Dear Clara,

If the normal of a crystal plate is a threefold axis, the plate's in-plane compliance under plane stress is isotropic. Your silicon (111) membrane therefore has one in-plane Young's modulus and one in-plane Poisson ratio, whichever way you turn the load. The eight problems below prove this, find both constants and apply them to a stretched membrane.

The premises are linear elasticity, small strains, a homogeneous crystal and uniform fields. The axes x and y lie in the plate and z is its normal. Plane stress means σxz = σyz = σzz = 0. Shear strains εij with i ≠ j are tensor components, half the engineering shear. The elastic energy density is W = ½ Σ σij εij, summed over all i and j. Angles are in radians.

PROBLEM 1. How in-plane stress turns

Define P = σxx + σyy and Q = σxx − σyy + 2iσxy. Show that turning the stress state by an angle φ about z leaves P unchanged and multiplies Q by exp(2iφ).

Solution. Take first a uniaxial stress σ along a direction at angle θ to x. Its components are

σxx = σ cos²θ, σyy = σ sin²θ, σxy = σ sinθ cosθ.

Hence P = σ and

Q = σ(cos²θ − sin²θ + 2i sinθ cosθ) = σ exp(2iθ).

Turning this stress by φ replaces θ by θ + φ, so P stays and Q gains the factor exp(2iφ). A general in-plane stress is the sum of two uniaxial stresses along its principal axes. Both P and Q are linear in the stress, and both parts gain the same factor, so the rule holds for the sum.

PROBLEM 2. What a threefold axis does to the energy

Show that a threefold axis along z makes the in-plane compliance isotropic. Then find what a fourfold axis leaves open.

Solution. Under plane stress, W is a real quadratic form in the three real quantities P, Re Q and Im Q. Such a form has six real coefficients, and it can be written as

W = c₀P² + P Re(c₁Q) + c₂|Q|² + Re(c₃Q²),

with c₀ and c₂ real and c₁ and c₃ complex.

If a rotation by φ about z maps the crystal onto itself, turning the stress by φ cannot change W. By Problem 1 this requires, for all P and Q,

P Re(c₁[exp(2iφ) − 1]Q) + Re(c₃[exp(4iφ) − 1]Q²) = 0.

The first term is odd in P and the second does not contain P, so each vanishes separately. Since the phase of Q is free, this gives

c₁[exp(2iφ) − 1] = 0 and c₃[exp(4iφ) − 1] = 0.

For a threefold axis φ = 2π/3. Then exp(2iφ) = exp(4πi/3) and exp(4iφ) = exp(8πi/3) = exp(2πi/3). Neither equals 1, so c₁ = c₃ = 0 and

W = c₀P² + c₂|Q|².

This expression is unchanged by a rotation through any angle, which is in-plane isotropy. Define E and ν by

c₀ = (1 − ν)/(4E), c₂ = (1 + ν)/(4E).

Inserting P and Q gives

W = [σxx² + σyy² − 2νσxxσyy + 2(1 + ν)σxy²]/(2E).

Its derivatives with respect to σxx, σyy and σxy are εxx, εyy and 2εxy, so

εxx = (σxx − νσyy)/E, εyy = (σyy − νσxx)/E, εxy = (1 + ν)σxy/E.

So E is the in-plane Young's modulus and ν the in-plane Poisson ratio.

For a fourfold axis φ = π/2. Now exp(2iφ) = −1 forces c₁ = 0, but exp(4iφ) = 1 leaves c₃ free. A uniaxial stress at angle θ then has

W/σ² = c₀ + c₂ + Re[c₃ exp(4iθ)],

which varies with θ unless c₃ = 0.

PROBLEM 3. Young's modulus of a cubic crystal along a general direction

Let 1, 2, 3 be the cube axes. The compliances are defined by ε₁₁ = s₁₁σ₁₁ + s₁₂(σ₂₂ + σ₃₃) and 2ε₂₃ = s₄₄σ₂₃, with the other components following by exchange of axes. Find the strain along a unit vector m per unit of uniaxial stress along m.

Solution. The energy density belonging to these compliances is

W = ½s₁₁(σ₁₁² + σ₂₂² + σ₃₃²) + s₁₂(σ₁₁σ₂₂ + σ₂₂σ₃₃ + σ₃₃σ₁₁) + ½s₄₄(σ₂₃² + σ₃₁² + σ₁₂²).

A uniaxial stress σ along m has components σij = σ mi mj. Write

κ = m₁²m₂² + m₂²m₃² + m₃²m₁².

Squaring m₁² + m₂² + m₃² = 1 gives m₁⁴ + m₂⁴ + m₃⁴ = 1 − 2κ. Therefore

W/σ² = ½[s₁₁(1 − 2κ) + (2s₁₂ + s₄₄)κ].

For this stress W is also ½σ times the strain along m, so W/σ² is half the required 1/E(m). With the abbreviation J = s₁₁ − s₁₂ − ½s₄₄,

1/E(m) = s₁₁ − 2κJ.

PROBLEM 4. The modulus in the (111) plane

Evaluate 1/E(m) for every m in the (111) plane. Compare it with the (001) plane.

Solution. The normal [111] is a threefold axis of a cubic crystal, so Problem 2 already ensures that the answer does not depend on m. To find its value, use the two conditions on m:

m₁ + m₂ + m₃ = 0 and m₁² + m₂² + m₃² = 1.

Squaring the first and inserting the second gives

m₁m₂ + m₂m₃ + m₃m₁ = −1/2.

Squaring this in turn gives

1/4 = κ + 2(m₁ + m₂ + m₃)m₁m₂m₃ = κ.

So κ = 1/4 in every direction of the plane, and

1/E = s₁₁ − ½(s₁₁ − s₁₂ − ½s₄₄) = (2s₁₁ + 2s₁₂ + s₄₄)/4.

In the (001) plane put m = (cosθ, sinθ, 0). Then κ = sin²θ cos²θ = ¼ sin²2θ, and

1/E(θ) = s₁₁ − ½J sin²2θ.

This has the fourfold variation that Problem 2 left open. It runs from s₁₁ along [100] to s₁₁ − ½J along [110]. The second value is 1/E of the (111) plane, whose directions include [1,−1,0], equivalent to [110] by cubic symmetry.

PROBLEM 5. The biaxial modulus and the Poisson ratio

Find the in-plane strain of a (111) plate under equal biaxial stress σ, and from it ν.

Solution. Let n = (1, 1, 1)/√3 be the plate normal. Equal biaxial stress in the plate is σ times the projector onto the plane, so σij = σ(δij − ni nj), where δij is 1 for i = j and 0 otherwise. In the cube axes each normal stress is 2σ/3 and each shear stress is −σ/3. The energy density of Problem 3 becomes

W = σ²[½s₁₁·3·(4/9) + s₁₂·3·(4/9) + ½s₄₄·3·(1/9)] = σ²(4s₁₁ + 8s₁₂ + s₄₄)/6.

In the language of Problem 2 the same stress has P = 2σ and Q = 0, so W = 4c₀σ² = σ²(1 − ν)/E. The in-plane strain is σ(1 − ν)/E, which defines the biaxial modulus M = E/(1 − ν). Equating the two energies gives

1/M = (4s₁₁ + 8s₁₂ + s₄₄)/6.

The Poisson ratio follows from ν = 1 − E/M:

ν = (s₄₄ − 2s₁₁ − 10s₁₂)/[3(2s₁₁ + 2s₁₂ + s₄₄)].

PROBLEM 6. The strain that still knows the crystal axes

A uniaxial stress σ acts in the (111) plane along

m = cosθ·(1, −1, 0)/√2 + sinθ·(1, 1, −2)/√6.

Let t = dm/dθ be the in-plane direction perpendicular to m. Find the out-of-plane shear strains εnm = Σ ni εij mj and εnt = Σ ni εij tj.

Solution. Insert σij = σ mi mj into the definitions of Problem 3. The diagonal strains are σ[s₁₂ + (s₁₁ − s₁₂)mi²], and the others are ½s₄₄σ mi mj. Since s₁₁ − s₁₂ = J + ½s₄₄, both cases combine into

εij = σ[s₁₂δij + ½s₄₄mi mj + J mi² δij].

Because n, m and t are mutually perpendicular, the first two terms drop out of both shears:

εnm = (Jσ/√3) Σ mi³, εnt = (Jσ/√3) Σ mi² ti.

The components of m are √(2/3) times the cosines of θ − π/6, θ − 5π/6 and θ − 3π/2. Use cos³x = (3 cos x + cos 3x)/4. The three angles are spaced by 2π/3, so their cosines add to zero. Each tripled angle has the cosine sin3θ. Hence

Σ mi³ = (2/3)^(3/2)·(3/4) sin3θ = sin3θ/√6.

Differentiating with respect to θ gives 3Σ mi² ti = 3cos3θ/√6. The shears are

εnm = Jσ sin3θ/(3√2), εnt = Jσ cos3θ/(3√2).

Their combined size √(εnm² + εnt²) = |J|σ/(3√2), for σ > 0, does not depend on θ, but their direction does. For J > 0 the in-plane vector with components εnm along m and εnt along t makes the angle π/2 − 3θ with m. Measured from [1,−1,0], its angle is π/2 − 2θ. Turning the load by φ thus turns this vector by −2φ. In an isotropic solid J = 0 and both shears vanish. The isotropy of the (111) plate therefore belongs to its in-plane strains under plane stress, and does not extend to the full strain tensor when J ≠ 0.

PROBLEM 7. The constants of silicon (111)

The compiled values of Oses 2018, listed without a temperature, are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. Find E, ν and M for a silicon (111) membrane, and the two limiting moduli of a (001) membrane.

Solution. The stiffnesses are defined by σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃) and σ₂₃ = C₄₄(2ε₂₃). Adding the three normal stresses, and separately subtracting two of them, gives

s₁₁ + 2s₁₂ = 1/(C₁₁ + 2C₁₂), s₁₁ − s₁₂ = 1/(C₁₁ − C₁₂), s₄₄ = 1/C₄₄.

Solving the first two relations gives

s₁₁ = [2/(C₁₁ − C₁₂) + 1/(C₁₁ + 2C₁₂)]/3,
s₁₂ = [1/(C₁₁ + 2C₁₂) − 1/(C₁₁ − C₁₂)]/3.

The numerical compliances are

s₁₁ = 0.007691 GPa⁻¹
s₁₂ = −0.002142 GPa⁻¹
s₄₄ = 0.01258 GPa⁻¹
J = 0.003544 GPa⁻¹

Problems 4 and 5 then give, for the (111) membrane,

E = 169.0 GPa
ν = 0.262
M = 229.0 GPa

For a (001) membrane the modulus is 130.0 GPa along [100] and rises to 169.0 GPa along [110]. A strip cut from the (001) membrane therefore needs its angle recorded before its modulus can be assigned. A strip cut from the (111) membrane does not.

The modulus of the (001) membrane rises and falls once in a quarter turn of the load, while that of the (111) membrane stays level and meets the other curve only at its maximum, along [110]. Both curves show E for silicon against the angle θ of the load, measured from [100] in the (001) membrane and from [1,−1,0] in the (111) membrane. The stiffnesses are held at C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa.

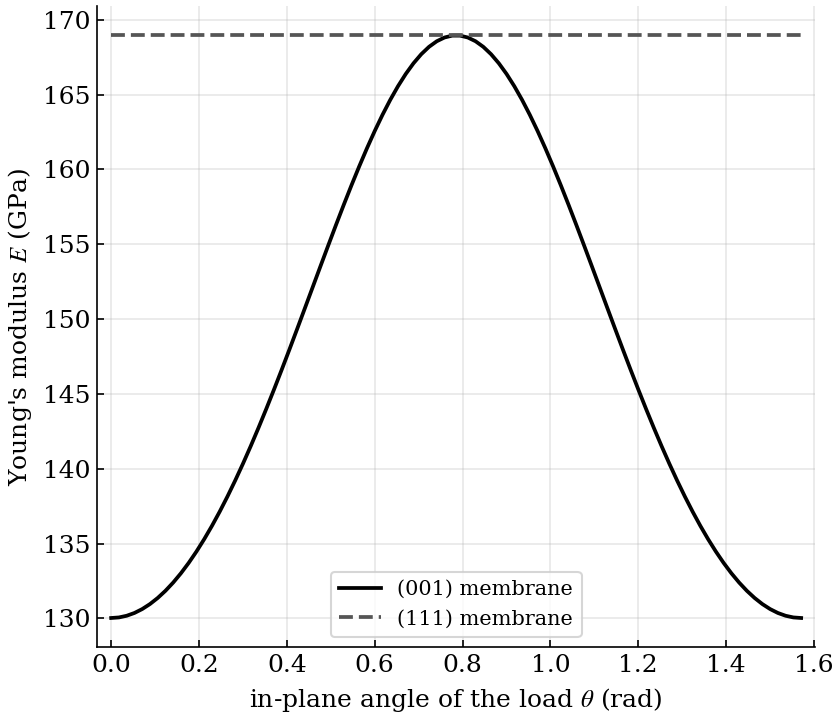

PROBLEM 8. A stretched silicon (111) membrane

A silicon (111) membrane of thickness h = 500 nm is under plane stress. In a region of uniform strain, the principal in-plane strains are ε₁ = 0.12 percent and ε₂ = 0.04 percent. The first principal axis lies at θ = 0.3 rad from [1,−1,0]. Find the stresses, the forces per unit length and the size of the out-of-plane shear strain.

Solution. By Problem 2, a stress without in-plane shear in the principal frame of strain satisfies

ε₁ = (σ₁ − νσ₂)/E, ε₂ = (σ₂ − νσ₁)/E.

Solving for the stresses gives

σ₁ = E(ε₁ + νε₂)/(1 − ν²), σ₂ = E(ε₂ + νε₁)/(1 − ν²).

With the constants of Problem 7,

σ₁ = 237 MPa, σ₂ = 130 MPa.

The forces per unit length are the stresses times the thickness:

σ₁h = 118 N/m, σ₂h = 64.8 N/m.

The angle θ has not entered. Turning the same strain state to another in-plane direction gives the same two stresses along the turned axes.

For the out-of-plane shear, split the stress into an equal biaxial part σ₂ and a uniaxial part σ₁ − σ₂ along the first axis. In the cube axes the biaxial part has three equal normal stresses and three equal shear stresses, by Problem 5. It therefore produces three equal normal strains and three equal shear strains. The vector n is an eigenvector of such a strain tensor, so this part contributes nothing to εnm or εnt. The uniaxial part gives, by Problem 6,

√(εnm² + εnt²) = J(σ₁ − σ₂)/(3√2) = 0.00895 percent.

Its size is likewise independent of θ. To convert in-plane strains of this membrane into stresses, you need E and ν from Problem 7 and no record of how the crystal was turned about its normal.

Yours,
Jonas